\section*{Notes: power-wave reflection and the power a gate accepts}

I use peak phasors with time factor $e^{j\omega t}$. A linear source has open-circuit voltage $V_s\neq0$ and impedance $Z_s=R_s+jX_s$ with $R_s>0$. It drives a load $Z_L=R_L+jX_L$ with $R_L\ge 0$. The current $I$ flows into the load and $V$ is the load voltage, so
\begin{equation}
V=V_s-Z_sI=Z_LI,\qquad I=\frac{V_s}{Z_s+Z_L}. \label{circuit}
\end{equation}
The average power into the load is $P=\tfrac12\,\mathrm{Re}(VI^*)$. An asterisk denotes complex conjugation.

\subsection*{Problem 1: available power}
Find the largest power that the source can deliver to a load with $R_L\ge0$, and the load that takes it.

\textbf{Solution.} From \eqref{circuit},
\begin{equation}
P=\tfrac12|I|^2R_L=\frac{|V_s|^2R_L}{2|Z_s+Z_L|^2}. \label{delivered}
\end{equation}
I split the denominator so that the mismatch appears as a square. Since $(R_s+R_L)^2=4R_sR_L+(R_L-R_s)^2$,
\begin{equation}
|Z_s+Z_L|^2=4R_sR_L+(R_L-R_s)^2+(X_L+X_s)^2 .
\end{equation}
The last two terms are the squared modulus of $Z_L-Z_s^*=(R_L-R_s)+j(X_L+X_s)$. Hence
\begin{equation}
|Z_s+Z_L|^2=4R_sR_L+|Z_L-Z_s^*|^2. \label{split}
\end{equation}
For $R_L=0$ the delivered power is zero. For $R_L>0$, \eqref{split} gives $|Z_s+Z_L|^2\ge4R_sR_L$, and \eqref{delivered} becomes
\begin{equation}
P\le P_{\mathrm{av}}=\frac{|V_s|^2}{8R_s}. \label{available}
\end{equation}
Equality holds when $Z_L=Z_s^*$ and for no other load. This is the conjugate match.

\subsection*{Problem 2: waves that carry the power balance}
Define, with the source impedance as reference,
\begin{equation}
a=\frac{V+Z_sI}{2\sqrt{R_s}},\qquad b=\frac{V-Z_s^*I}{2\sqrt{R_s}}. \label{waves}
\end{equation}
Show that $|a|^2/2$ is the available power and that $(|a|^2-|b|^2)/2$ is the delivered power.

\textbf{Solution.} The circuit equation gives $V+Z_sI=V_s$, so
\begin{equation}
a=\frac{V_s}{2\sqrt{R_s}},\qquad \frac{|a|^2}{2}=\frac{|V_s|^2}{8R_s}=P_{\mathrm{av}}.
\end{equation}
The incident wave $a$ therefore does not depend on the load. For the difference I expand both squares:
\begin{align}
|V+Z_sI|^2&=|V|^2+|Z_s|^2|I|^2+2\,\mathrm{Re}(Z_s^*VI^*),\\
|V-Z_s^*I|^2&=|V|^2+|Z_s|^2|I|^2-2\,\mathrm{Re}(Z_sVI^*).
\end{align}
On subtraction the squares cancel and the cross terms combine through $Z_s+Z_s^*=2R_s$. The result is $4R_s\,\mathrm{Re}(VI^*)$. Division by $4R_s$ gives
\begin{equation}
\frac{|a|^2-|b|^2}{2}=\tfrac12\mathrm{Re}(VI^*)=P. \label{balance}
\end{equation}
So $|b|^2/2$ is the part of the available power that the load does not take.

\subsection*{Problem 3: reflection and power fraction}
Find $s=b/a$ and the fraction $T=P/P_{\mathrm{av}}$ in terms of the two impedances.

\textbf{Solution.} I insert $V=Z_LI$ into \eqref{waves}. The factor $I/(2\sqrt{R_s})$ cancels in the ratio:
\begin{equation}
s=\frac{Z_L-Z_s^*}{Z_L+Z_s}. \label{reflection}
\end{equation}
Dividing \eqref{balance} by $|a|^2/2$ gives $T=1-|s|^2$. With \eqref{split} in the numerator,
\begin{equation}
T=1-|s|^2=\frac{|Z_L+Z_s|^2-|Z_L-Z_s^*|^2}{|Z_L+Z_s|^2}
=\frac{4R_sR_L}{|Z_s+Z_L|^2}. \label{fraction}
\end{equation}
Two limits follow. At $Z_L=Z_s^*$ I get $s=0$ and $T=1$. For a purely reactive load, $R_L=0$, I get $|s|=1$ and $T=0$. A gate modelled as a pure capacitor would thus take no average power, so my gate model needs a resistance.

\subsection*{Problem 4: what the conjugate does}
Let $\Gamma=(Z_L-Z_s)/(Z_L+Z_s)$ be the ratio without the conjugate. When does $1-|\Gamma|^2$ equal $T$?

\textbf{Solution.} The same expansion gives
\begin{equation}
|Z_L+Z_s|^2-|Z_L-Z_s|^2=4\,\mathrm{Re}(Z_LZ_s^*)=4(R_sR_L+X_sX_L),
\end{equation}
and therefore
\begin{equation}
1-|\Gamma|^2=T+\frac{4X_sX_L}{|Z_s+Z_L|^2}. \label{gamma}
\end{equation}
The two agree if and only if $X_sX_L=0$. A resistive source satisfies this, and there $s=\Gamma$. At a conjugate match, $Z_L-Z_s=-2jX_s$ and $Z_L+Z_s=2R_s$, so $|\Gamma|=|X_s|/R_s$ while $s=0$.

\subsection*{Problem 5: the gate driven directly}
A resistive source of 50~$\Omega$ drives a CMOS gate at 5~GHz. I model the gate input as a resistance $R_g$ in series with a capacitance $C_g$, with assumed values $R_g=$ 10~$\Omega$ and $C_g=$ 100~fF. The available power is 0.001~mW. Find $|s|$, $T$ and the voltage amplitude across $C_g$.

\textbf{Solution.} I write $R_0$ for the source resistance and $X_C=1/(\omega C_g)$, which is 318~$\Omega$. The load is $Z_L=R_g-jX_C$. Equations \eqref{reflection} and \eqref{fraction} give
\begin{equation}
s=\frac{R_g-R_0-jX_C}{R_g+R_0-jX_C},\qquad
T_0=\frac{4R_0R_g}{(R_0+R_g)^2+X_C^2}.
\end{equation}
The values are $|s|=$ 0.9904 and $T_0=$ 0.0191.

The delivered power is dissipated in $R_g$, so $TP_{\mathrm{av}}=\tfrac12|I|^2R_g$. The capacitor voltage is $|V_C|=X_C|I|$, hence
\begin{equation}
|V_C|=X_C\sqrt{\frac{2TP_{\mathrm{av}}}{R_g}}. \label{gatevoltage}
\end{equation}
With $T=T_0$ this is 19.7~mV. At fixed gate elements, frequency and available power, the gate voltage grows as $\sqrt T$.

\subsection*{Problem 6: matching the same gate}
Insert lossless elements between source and gate. First use one series inductor, then add a capacitor across the source terminals. Find the best $T$ in each case and the element values.

\textbf{Solution.} \emph{Series inductor.} I count the inductor $L_1$ as part of the source, so $Z_s=R_0+j\omega L_1$. It leaves $V_s$ and $R_s$ unchanged, and with them $P_{\mathrm{av}}$. Then
\begin{equation}
T=\frac{4R_0R_g}{(R_0+R_g)^2+(\omega L_1-X_C)^2}.
\end{equation}
The maximum lies at $\omega L_1=X_C$:
\begin{equation}
L_1=\frac{1}{\omega^2C_g},\qquad T_1=\frac{4R_0R_g}{(R_0+R_g)^2}.
\end{equation}
This gives $L_1=$ 10.1~nH and $T_1=$ 0.556. The reactance is cancelled, and the remaining loss of power comes from $R_g\ne R_0$.

\emph{Capacitor and inductor.} A capacitor $C_p$ across the source terminals turns the source into a Th\'evenin equivalent. With $q=\omega C_pR_0$,
\begin{equation}
V_{\mathrm{th}}=\frac{V_s}{1+jq},\qquad
Z_{\mathrm{th}}=\frac{R_0}{1+jq}=\frac{R_0(1-jq)}{1+q^2}.
\end{equation}
Both $|V_{\mathrm{th}}|^2$ and $\mathrm{Re}\,Z_{\mathrm{th}}$ carry the factor $1/(1+q^2)$. By \eqref{available} the available power is therefore unchanged.

I now set the real part equal to $R_g$, which is possible because $R_0>R_g$ here:
\begin{equation}
q=\sqrt{\frac{R_0}{R_g}-1},\qquad C_p=\frac{q}{\omega R_0}.
\end{equation}
The equivalent source then has reactance $-qR_g$. A series inductor $L_2$ raises it to $\omega L_2-qR_g$, and the conjugate match requires this to equal $+X_C$:
\begin{equation}
L_2=\frac{X_C+qR_g}{\omega}.
\end{equation}
I obtain $C_p=$ 1.27~pF and $L_2=$ 10.8~nH. The gate now sees $Z_s=R_g+jX_C=Z_L^*$, so $s=0$ and $T_2=1$.

Adding the capacitor lifts the peak of $T$ from 0.556 to 1, but it also makes the peak narrower, so the series inductance has to be set more closely. The curves show $T$ against this inductance $L$, with and without $C_p=$ 1.27~pF, at a fixed frequency of 5~GHz with $R_0=$ 50~$\Omega$, $R_g=$ 10~$\Omega$ and $C_g=$ 100~fF. Without $C_p$, the point $L=0$ is the direct drive of Problem 5.

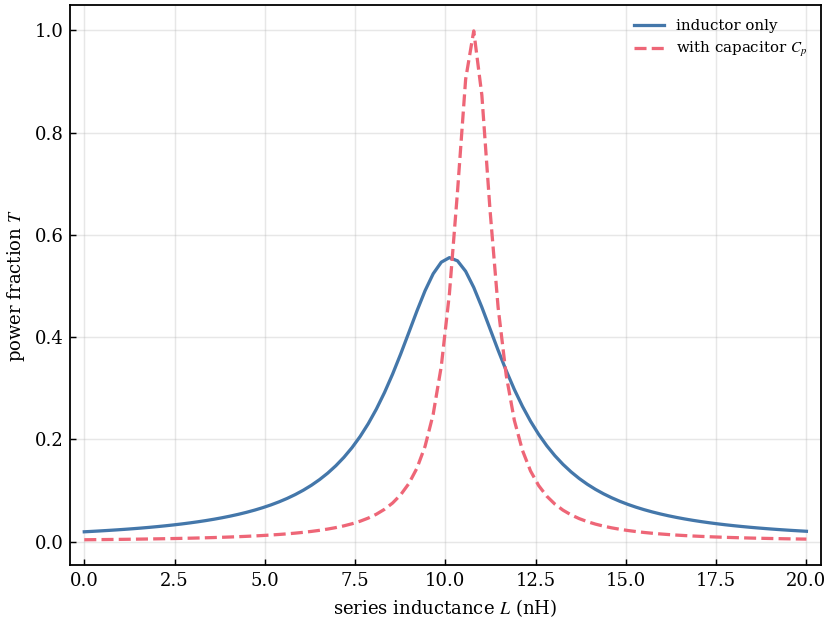

Equation \eqref{gatevoltage} gives the gate voltages for the three circuits:

\begin{center}
\begin{tabular}{lcc}
Circuit & $T$ & $|V_C|$ (mV)\\ \hline
Direct drive & 0.0191 & 19.7\\
Series inductor & 0.556 & 106\\
Capacitor and inductor & 1 & 142
\end{tabular}
\end{center}

From direct drive to full match the gate voltage rises by $1/\sqrt{T_0}=$ 7.24.

The matched circuit also shows why the conjugate belongs in $s$. At the gate terminals the ratio of Problem 4 has modulus $|\Gamma|=X_C/R_g=$ 31.8. Read as a power reflection, this would give a negative delivered fraction, $1-|\Gamma|^2<0$, although the gate takes all the available power. The power-wave reflection gives
\begin{equation}
s=0,\qquad P=P_{\mathrm{av}}.
\end{equation}
These numbers belong to the assumed series $R_g$--$C_g$ model with lossless matching elements.